# Local oxide thickness from conductive-probe Fowler-Nordheim current

## Conventions and model

- Stack: conducting tip, silicon dioxide, n-type 4H silicon carbide. The stack is treated as a model. All its parameters are assumed, so the results are the model's.
- $U$: tip bias relative to the grounded substrate contact, $U>0$. Electrons pass from the substrate to the tip.
- $V$: voltage across the oxide. $t$: local oxide thickness. $S$: effective emission area.
- $V_{fb}$: flat-band voltage, the tip bias at which the oxide field and the substrate band bending vanish. $\psi_s$: voltage dropped in the substrate surface layer, positive for the accumulation used here.
- The oxide field is uniform over $S$ and has magnitude $V/t$. The oxide holds no charge in its volume.
- $A$ and $B$ are known constants of the emitting interface. Over the sweep the current obeys the Fowler-Nordheim law

$$I = S A\left(\frac{V}{t}\right)^2 \exp\left(-\frac{B t}{V}\right).$$

- Logarithms of $I/V^2$ are taken of its number in A/V². $SA/t^2$ has the same unit.

Assumed parameters: $A$ = 1.4 × 10⁻⁶ A/V², $B$ = 20 V/nm, $V_{fb}$ = 1.7 V, $\psi_s$ = 0.3 V. The substrate drop is held constant over the sweep; a later section sizes the effect of a varying drop.

The readings are synthetic and free of noise. They are generated from the law with assumed $t$ = 8 nm and $S$ = 100 nm², so the right answer is known.

| Reading | $U$ (V) | $I$ (pA) |
|---|---|---|
| 1 | 10 | 0.289 |
| 2 | 11 | 3.37 |
| 3 | 12 | 24.6 |

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

**W1.** The supply puts $U$ between tip and substrate, so the oxide voltage is set to

$$V = U .$$

**W2.** Insert this in the law, divide by $U^2$ and take the logarithm:

$$\ln\frac{I}{U^2} = \ln\frac{SA}{t^2} - \frac{Bt}{U}.$$

**W3.** The slope against $1/U$ is read as $-Bt$. Readings 1 and 3 give

$$t_w = \frac{\ln(I_3/I_1) - 2\ln(U_3/U_1)}{B\,(1/U_1 - 1/U_3)} .$$

The value is $t_w$ = 12.2 nm.

**W4.** The intercept is read as $\ln(SA/t^2)$. With reading 1,

$$S_w = \frac{t_w^2 I_1}{A U_1^2}\exp\left(\frac{B t_w}{U_1}\right).$$

The value is $S_w$ = 1.34 × 10⁴ nm².

**Wrong answer:** thickness 12.2 nm, area 1.34 × 10⁴ nm².

## Symptom

Repeat W3 and W4 with neighbouring readings.

| Readings used | $t_w$ (nm) | $S_w$ (nm²) |
|---|---|---|
| 1 and 2 | 12.5 | 2.17 × 10⁴ |
| 2 and 3 | 12.0 | 8160 |

- The tip stays on one spot. The model gives that spot one $t$ and one $S$.
- The two pairs disagree. The area changes by a factor of 2.66 between them.
- The readings carry no noise, so scatter is no explanation.
- The law makes $\ln(I/V^2)$ a straight line in $1/V$. The plot made with $U$ is curved, so $U$ is not $V$.

## Faulty line

The faulty line is **W1**. Steps W2 to W4 follow from it by correct algebra.

Going from tip to substrate contact, the bias is the sum of three parts:

$$U = V_{fb} + \psi_s + V .$$

- At $U=V_{fb}$ both $V$ and $\psi_s$ are zero, so $V_{fb}$ is not part of the oxide voltage.
- $\psi_s$ drops in the substrate.
- The rest, $V$, drops across the oxide and sets the field in the law.

W1 drops the first two terms. Their sum is written $V_0 = V_{fb}+\psi_s$, here 2 V.

## Mended derivation

**Step 1.** Convert each bias to an oxide voltage:

$$V_j = U_j - V_{fb} - \psi_s .$$

The three values are 8 V, 9 V and 10 V.

**Step 2.** Divide the law by $V^2$ and take the logarithm:

$$\ln\frac{I}{V^2} = \ln\frac{SA}{t^2} - Bt\,\frac{1}{V}.$$

This is a straight line in $1/V$, with slope $m=-Bt$ and intercept $b_0=\ln(SA/t^2)$.

**Step 3.** Solve for the two unknowns, thickness first:

$$t = -\frac{m}{B},\qquad S = \frac{t^2 e^{b_0}}{A}.$$

The area needs the thickness from the slope, so an error in $t$ enters $S$ as well.

**Step 4.** For two readings,

$$t = \frac{\ln(I_3/I_1) - 2\ln(V_3/V_1)}{B\,(1/V_1 - 1/V_3)},\qquad
S = \frac{t^2 I_1}{A V_1^2}\exp\left(\frac{Bt}{V_1}\right).$$

**Step 5.** Insert the readings.

| Readings used | $t$ (nm) | $S$ (nm²) |
|---|---|---|
| 1 and 2 | 8 | 100 |
| 2 and 3 | 8 | 100 |
| 1 and 3 | 8 | 100 |

All pairs agree, and they return the thickness and area from which the readings were made. The symptom is gone.

**Right answer:** thickness 8 nm, area 100 nm².

## Size of the error

### In this stack

| Quantity | Wrong | Right | Wrong/right |
|---|---|---|---|
| Thickness (nm) | 12.2 | 8 | 1.53 |
| Area (nm²) | 1.34 × 10⁴ | 100 | 134 |
| Field at reading 1 (V/nm) | 0.817 | 1 | 0.817 |

The thickness is too large by 53.1 percent. The wrong field is too small although the wrong voltage is too large, because the thickness error outweighs the voltage error.

### Two-reading formula

Put $U_j=V_j+V_0$ into W3. The true law gives

$$\ln\frac{I_3}{I_1} = 2\ln\frac{V_3}{V_1} + Bt\left(\frac1{V_1}-\frac1{V_3}\right).$$

For a constant $V_0$ the differences $U_3-U_1$ and $V_3-V_1$ are equal, so

$$\frac{1/V_1-1/V_3}{1/U_1-1/U_3} = \frac{U_1U_3}{V_1V_3}.$$

Hence

$$t_w = t\,\frac{U_1U_3}{V_1V_3} + \frac{2}{B}\,\frac{U_1U_3}{U_3-U_1}\,\ln\frac{V_3U_1}{V_1U_3}.$$

- The first term is 12 nm. It comes from the exponential.
- The second is 0.245 nm. It comes from dividing by $U^2$ in place of $V^2$.

### Local slope

Let the two readings merge at oxide voltage $V$. The apparent thickness becomes

$$t_w(V) = t\left(1+\frac{V_0}{V}\right)^2 + \frac{2V_0}{B}\left(1+\frac{V_0}{V}\right).$$

The voltage ratio enters squared: differentiation with respect to $1/U$ brings $U^2$, and the true exponent brings $1/V^2$. The derivative is

$$\frac{dt_w}{dV} = -\frac{2V_0}{V^2}\left[t\left(1+\frac{V_0}{V}\right)+\frac{V_0}{B}\right].$$

It is negative for $V_0>0$. The apparent thickness therefore falls as the bias rises, which is the drift in the symptom table.

### Area

The tangent at $V$ has the intercept $\ln(I/U^2)+Bt_w/U$. Inserting the law and $t_w(V)$ gives

$$\frac{S_w}{S} = \left(\frac{t_w}{t}\right)^2\left(\frac{V}{U}\right)^2\exp\left(\frac{BtV_0}{V^2}+\frac{2V_0}{V}\right).$$

The offset stands in an exponent, multiplied by $Bt/V^2$. At reading 2 the whole exponent is 4.40. This is why the area is wrong by a much larger factor than the thickness.

## How well the offset must be known

Let a small error $\delta$ remain after subtraction, so that $V_j+\delta$ is used for $V_j$. Put $V_0\to\delta$ in the two-reading formula and expand to first order:

$$\Delta t = \delta\left[t\left(\frac1{V_1}+\frac1{V_3}\right)+\frac2B\right].$$

For a thickness error of 1 percent with readings 1 and 3, this gives $\delta$ = 42.1 mV.

The local area formula gives, to first order,

$$\Delta\ln S = \delta\,\frac{Bt}{V^2}\left(1+\frac{2V}{Bt}\right)^2 .$$

## A substrate drop that varies

Steps 1 to 4 hold when $\psi_s$ differs from reading to reading, provided each reading gets its own value. Subtracting one mean value leaves errors of opposite sign at the two ends.

- Keep the true oxide voltages $V_1$ and $V_3$, and with them the currents.
- Let the true drop lie below the subtracted mean by an assumed 0.05 V at reading 1, and above it by the same amount at reading 3.
- The voltages used are then $V_1'=V_1-d$ and $V_3'=V_3+d$, with $d$ = 0.05 V.

The slope gives

$$t' = \frac{t\,(1/V_1-1/V_3)+(2/B)\ln\left[V_3V_1'/(V_1V_3')\right]}{1/V_1'-1/V_3'} .$$

The result is 7.57 nm in place of 8 nm. The voltage span is overstated, the plotted line is too flat, and the thickness comes out too small.

## Can the curvature supply the offset?

Choose a trial offset $w$, plot with $U-w$, and ask that pairs 1-2 and 2-3 have equal slopes. For the noiseless readings, the root between zero and 5 V is $w$ = 2 V, which is $V_0$.

The thicknesses from the two neighbouring pairs disagree at $w=0$, fall as the trial offset grows, and cross at $w=V_0$, where both equal the true 8 nm. Each curve is the slope thickness computed with $U-w$ as the oxide voltage, with the three noiseless currents and $B$ = 20 V/nm held fixed.

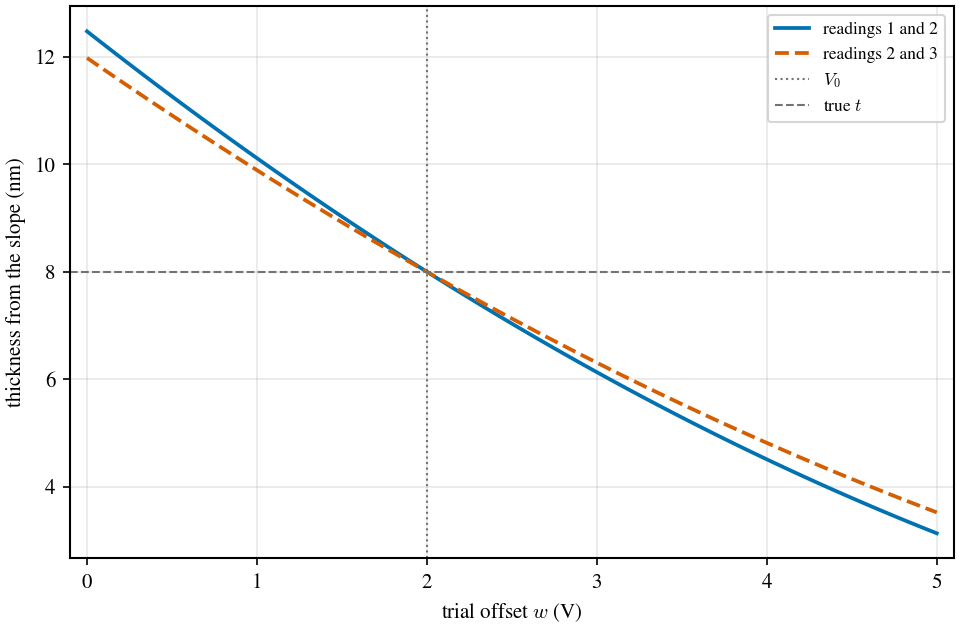

Now raise the middle current by an assumed 1 percent and leave the others.

- The root moves to 2.39 V.
- Readings 1 and 3 with that offset give a thickness of 7.28 nm.

In this sweep a small current error thus becomes a much larger thickness error. The curvature reveals the slip here, but a separate determination of $V_{fb}$ and $\psi_s$ avoids this amplification.

## Consequences for a thickness map

### Slope at every spot

Use the same two biases everywhere, with the same $V_0$. The wrong thickness is then the true one times a constant, plus a second constant. For two spots $a$ and $b$,

$$t_{w,b}-t_{w,a} = \frac{U_1U_3}{V_1V_3}\,(t_b-t_a).$$

The emission areas cancel in W3, so they may differ between the spots. An assumed true step of 0.5 nm appears as 0.750 nm.

### One bias, known area

With $S$ known, one current gives $t$. Set $x=Bt/V$. The law becomes

$$x^2e^x = \frac{SAB^2}{I}.$$

The left side rises with $x$ for $x>0$, so there is one positive root. Take the positive square root and divide by 2:

$$\frac x2\,e^{x/2} = \frac B2\sqrt{\frac{SA}{I}}.$$

With the principal branch $W$ of the Lambert function, defined by $W(z)e^{W(z)}=z$,

$$t = \frac{2V}{B}\,W\left(\frac B2\sqrt{\frac{SA}{I}}\right).$$

- The voltage stands in front as a factor. Using $U$ for $V$ multiplies $t$ by $U/V$, to the first power.
- At reading 1 the slip gives 10 nm in place of 8 nm.
- Thickness ratios between spots of equal $S$ and equal $V_0$ survive the slip, because the factor cancels.

## Problems

**1. Negative offset.** Keep the oxide voltages and currents of readings 1 and 3, but let $V_{fb}$ be an assumed −1 V, with $\psi_s$ unchanged. What thickness does the slip give?

*Solution.* The offset is $V_0$ = −0.700 V. The biases are 7.30 V and 9.30 V. The two-reading formula gives 6.72 nm. The thickness is now too small, since $U$ is smaller than $V$.

**2. Tolerance for the area.** What offset error changes $S$ by 10 percent, to first order, for a local slope at reading 2?

*Solution.* Solve the first-order area formula for $\delta$, with $\Delta\ln S$ set to 10 percent. The result is 40.9 mV.

**3. Thick oxides.** Hold the true field $F=V/t$ fixed and let $t$ grow. What happens to the thickness error of the local slope?

*Solution.* Put $V=Ft$ in $t_w(V)$:

$$t_w-t = 2V_0\left(\frac1F+\frac1B\right)+\frac{V_0^2}{Ft}\left(\frac1F+\frac2B\right).$$

The second term vanishes as $t\to\infty$. The absolute error tends to $2V_0(1/F+1/B)$, while the relative error tends to zero. At the field of reading 1 the limit is 4.20 nm.